APPENDIX. Equilibration length and dual-phase-lag form of the linear two-temperature model

Conventions. Te and Tl are the small rises of the electron and lattice temperatures above a uniform ambient temperature T0. Ce and Cl are the heat capacities per volume, C = Ce + Cl is their sum, κ is the electron thermal conductivity and G is the electron–lattice coupling per volume. All four coefficients Ce, Cl, κ and G are positive and constant within a layer. The lattice conducts no heat, and after the pump pulse no source acts, so that

Ce ∂Te/∂t = κ ∇²Te − G (Te − Tl)
Cl ∂Tl/∂t = G (Te − Tl).

Four abbreviations recur:

τ_T = Cl/G
τ_q = Ce Cl/(G C)
D = κ/C
L = √(κ/G).

PROBLEM 1. One equation for one temperature

(a) Eliminate Te. (b) Show that the result follows from a heat-flux law with two lag times.

Solution. (a) The lattice equation gives Te in terms of Tl:

Te = Tl + τ_T ∂Tl/∂t.

Adding the two balance equations removes the coupling term:

Ce ∂Te/∂t + Cl ∂Tl/∂t = κ ∇²Te.

With Te inserted, the left side becomes C ∂Tl/∂t + (Ce Cl/G) ∂²Tl/∂t². Its second coefficient equals C τ_q. Division by κ yields

∇²Tl + τ_T ∂(∇²Tl)/∂t = (C/κ) (∂Tl/∂t + τ_q ∂²Tl/∂t²).

The coefficients are constant, so applying 1 + τ_T ∂/∂t to this equation shows that Te obeys it too.

(b) Let a flux q satisfy C ∂Tl/∂t = −∇·q, and let it follow the dual-phase-lag law to first order in the lags:

q + τ_q ∂q/∂t = −κ ∇(Tl + τ_T ∂Tl/∂t).

The divergence of this law, with ∇·q replaced by −C ∂Tl/∂t, is the equation of part (a). Its right side equals −κ ∇Te, which is the electron heat flux J. Hence J = q + τ_q ∂q/∂t, and q equals J when q is steady.

PROBLEM 2. The meaning of τ_q

Unit energy is put into the electrons at t = 0, and none leaves the sample. Find the share f(t) of the energy that the electrons hold.

Solution. Integrated over the sample, the conduction term vanishes. The electrons lose energy at the rate G/Ce and regain it from the lattice at the rate G/Cl:

df/dt = −(G/Ce) f + (G/Cl)(1 − f).

The sum of the two rates is G C/(Ce Cl) = 1/τ_q. With f(0) = 1 the solution is

f(t) = Ce/C + (Cl/C) exp(−t/τ_q).

Thus τ_q is the time in which the energy shares approach equilibrium. The other lag is longer, since τ_T/τ_q = C/Ce > 1.

PROBLEM 3. Decay of a temperature grating

Insert Tl ∝ exp(−st) cos(kx), with k > 0, into the equation of Problem 1. Find the character of the decay rates s and their limits for small and large k.

Solution. The insertion gives

τ_q s² − (1 + D k² τ_T) s + D k² = 0.

Because τ_q < τ_T, the discriminant obeys

(1 + D k² τ_T)² − 4 D k² τ_q > (1 − D k² τ_T)² ≥ 0.

Both roots are therefore real. Their sum and product are positive, so both are positive, and the grating decays without oscillation in time.

For k → 0 the roots tend to 0 and 1/τ_q. Their product is D k²/τ_q, so the slow root approaches D k². This is diffusion with diffusivity κ/C.

For k → ∞ the bounded root tends to 1/τ_T. The sum of the roots then shows that the fast root approaches D k² τ_T/τ_q = (κ/Ce) k². This is diffusion of heat held by the electrons alone.

PROBLEM 4. From fast to slow spreading

Unit energy per area is put into the electrons at the plane x = 0 of an unbounded metal at t = 0. Find the mean square distance M(t) of the total energy from that plane.

Solution. By definition M = ∫ x² (Ce Te + Cl Tl) dx. The summed balance equation and two integrations by parts, with fields that vanish at large |x|, give

dM/dt = κ ∫ x² (∂²Te/∂x²) dx = 2κ ∫ Te dx = 2 (κ/Ce) f(t).

Inserting f from Problem 2 and integrating from M(0) = 0 leads to

M(t) = 2 D t + 2 (Cl/C)² L² [1 − exp(−t/τ_q)].

The momentary diffusivity (1/2) dM/dt falls from κ/Ce at t = 0 to κ/C for t ≫ τ_q. The early fast spreading leaves a lasting excess 2 (Cl/C)² L² in the mean square distance. For Ce ≪ Cl this excess tends to 2L².

PROBLEM 5. Where the lattice first receives the energy

For the source of Problem 4, find the distribution of the places at which energy passes from the electrons to the lattice for the first time.

Solution. Let Tf be the part of Te due to energy that has not yet visited the lattice. No return from the lattice feeds it, so

Ce ∂Tf/∂t = κ ∂²Tf/∂x² − G Tf.

Let Θ(x) be the integral of Tf over all times t > 0. Integrating the equation over time, with the unit source at x = 0, gives

κ Θ″ − G Θ = −δ(x).

The energy per volume delivered at first transfer is G Θ. The solution that vanishes at large |x| has a slope jump of −1/κ at x = 0:

G Θ(x) = exp(−|x|/L)/(2L).

The mean distance |x| of this distribution is L, and its mean square is 2L². Neither heat capacity enters. In this sense electrons carry heat over L = √(κ/G) before they hand it to the lattice.

PROBLEM 6. First transfer in a bilayer

Layer 1 fills 0 < x < d1 and layer 2 fills d1 < x < d1 + d2. Unit energy per area enters the electrons at x = 0. The outer faces are insulated, and electron temperature and electron heat flux are continuous at x = d1. The lattices exchange no heat across the interface. Find the share φ of the energy whose first transfer to a lattice takes place in layer 2.

Solution. In each layer κ Θ″ = G Θ with that layer's constants. The insulated back face selects

Θ ∝ cosh[(d1 + d2 − x)/L2] in layer 2.

At x = d1 the ratio of the time-integrated flux −κ2 Θ′ to Θ is therefore

Y2 = √(κ2 G2) tanh(d2/L2).

With Y1 = √(κ1 G1) and Θd = Θ(d1), continuity fixes the solution in layer 1:

Θ = Θd {cosh[(d1 − x)/L1] + (Y2/Y1) sinh[(d1 − x)/L1]}.

The flux at x = 0 must equal one:

Θd [Y1 sinh(d1/L1) + Y2 cosh(d1/L1)] = 1.

All energy that enters layer 2 on balance before its first transfer is delivered there, so φ = Y2 Θd, or

φ = 1/[cosh(d1/L1) + (Y1/Y2) sinh(d1/L1)].

For two layers of one metal and d2 → ∞, Y1 = Y2 and φ = exp(−d1/L). This is the tail of an exponential profile of length L, in agreement with Problem 5.

PROBLEM 7. A Pt/Cu bilayer in time-domain thermoreflectance

A Pt layer of thickness d1 = 10 nm lies on a Cu layer of thickness d2 = 100 nm at T0 = 300 K. The pump pulse strikes the Pt side, and the pulse train is modulated at 10 MHz. Treat the stack as the model of Problem 6, with the absorption assumed to lie at the plane x = 0. Find (a) the times, diffusivities and lengths of each layer, (b) the share of the pump energy that first reaches a lattice in Cu, and (c) the effect of the two lags at the modulation frequency.

Data. The Debye temperatures are θ = 240 K for Pt and 343 K for Cu (compiled values, Wikipedia). The other parameters are assumed, so the results are those of the model bilayer:

Pt layer: atom density n = 6.6 × 10²⁸ m⁻³, Ce = 2 × 10⁵ J/(m³ K), κ = 50 W/(m K), G = 4 × 10¹⁷ W/(m³ K).
Cu layer: n = 8.5 × 10²⁸ m⁻³, Ce = 3 × 10⁴ J/(m³ K), κ = 300 W/(m K), G = 10¹⁷ W/(m³ K).

Solution. (a) The Debye model gives the lattice heat capacity

Cl = 9 n kB (T0/θ)³ ∫ y⁴/[4 sinh²(y/2)] dy, with y from 0 to θ/T0.

It amounts to 2.65 × 10⁶ J/(m³ K) in the Pt layer and 3.30 × 10⁶ J/(m³ K) in the Cu layer. The definitions at the head of this appendix then yield:

Pt layer
τ_T = 6.62 ps
τ_q = 0.465 ps
diffusivity falling from κ/Ce = 2.50 cm²/s to κ/C = 0.176 cm²/s
L = 11.2 nm

Cu layer
τ_T = 33.0 ps
τ_q = 0.297 ps
diffusivity falling from κ/Ce = 100 cm²/s to κ/C = 0.901 cm²/s
L = 54.8 nm

The Pt layer is thinner than its own equilibration length, so electrons can bring pump energy into Cu before the Pt lattice takes it up.

(b) The two ratios in the formula of Problem 6 are d1/L1 = 0.894 and Y1/Y2 = 0.860. They give

φ = 0.434.

This share of the absorbed energy first reaches a lattice in Cu, and the remaining 0.566 does so in Pt. Once the whole insulated stack has a uniform temperature, the Pt layer holds the share

C1 d1/(C1 d1 + C2 d2) = 0.0788,

where C1 and C2 are the total heat capacities per volume. This is less than the share first delivered to the Pt lattice. The difference, 0.487 of the absorbed energy, must still pass from Pt to Cu on balance after the first transfers.

The share of the absorbed energy in Cu is plotted against the Pt thickness d1, both at first transfer and at uniform temperature, with d2 = 100 nm, T0 = 300 K and the layer parameters given above. The first-transfer share drops steeply over a few lengths L1, while the share at uniform temperature declines slowly. The vertical gap between the curves is the share that must still pass from Pt to Cu on balance.

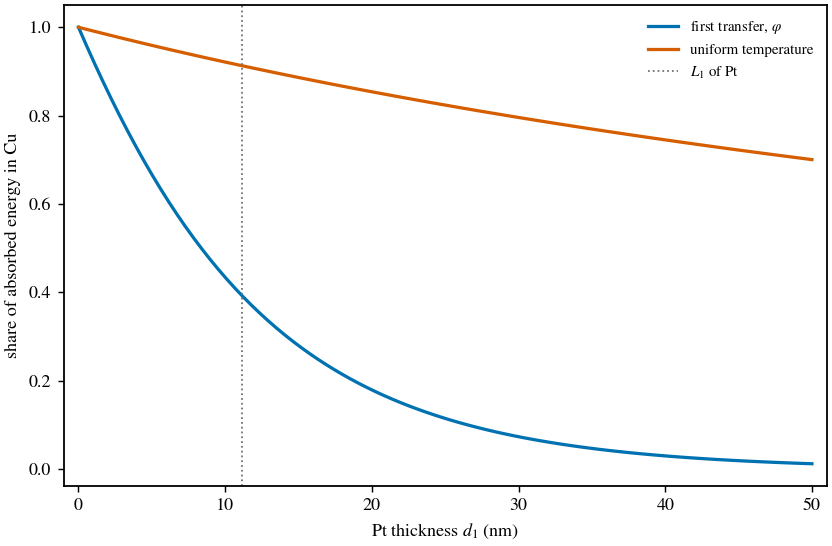

(c) At angular frequency ω a thermal wave ∝ exp(iωt − px) obeys, by the equation of Problem 1,

p² = (iω/D) (1 + iωτ_q)/(1 + iωτ_T).

The last fraction differs from one by ω(τ_T − τ_q)/|1 + iωτ_T| in magnitude, which is less than ω(τ_T − τ_q). At the modulation frequency this bound is 3.87 × 10⁻⁴ in the Pt layer and 0.00206 in the Cu layer. To within these fractions, p² in each layer is that of ordinary diffusion with D = κ/C.

The two lags thus change p² by less than one percent at the modulation frequency.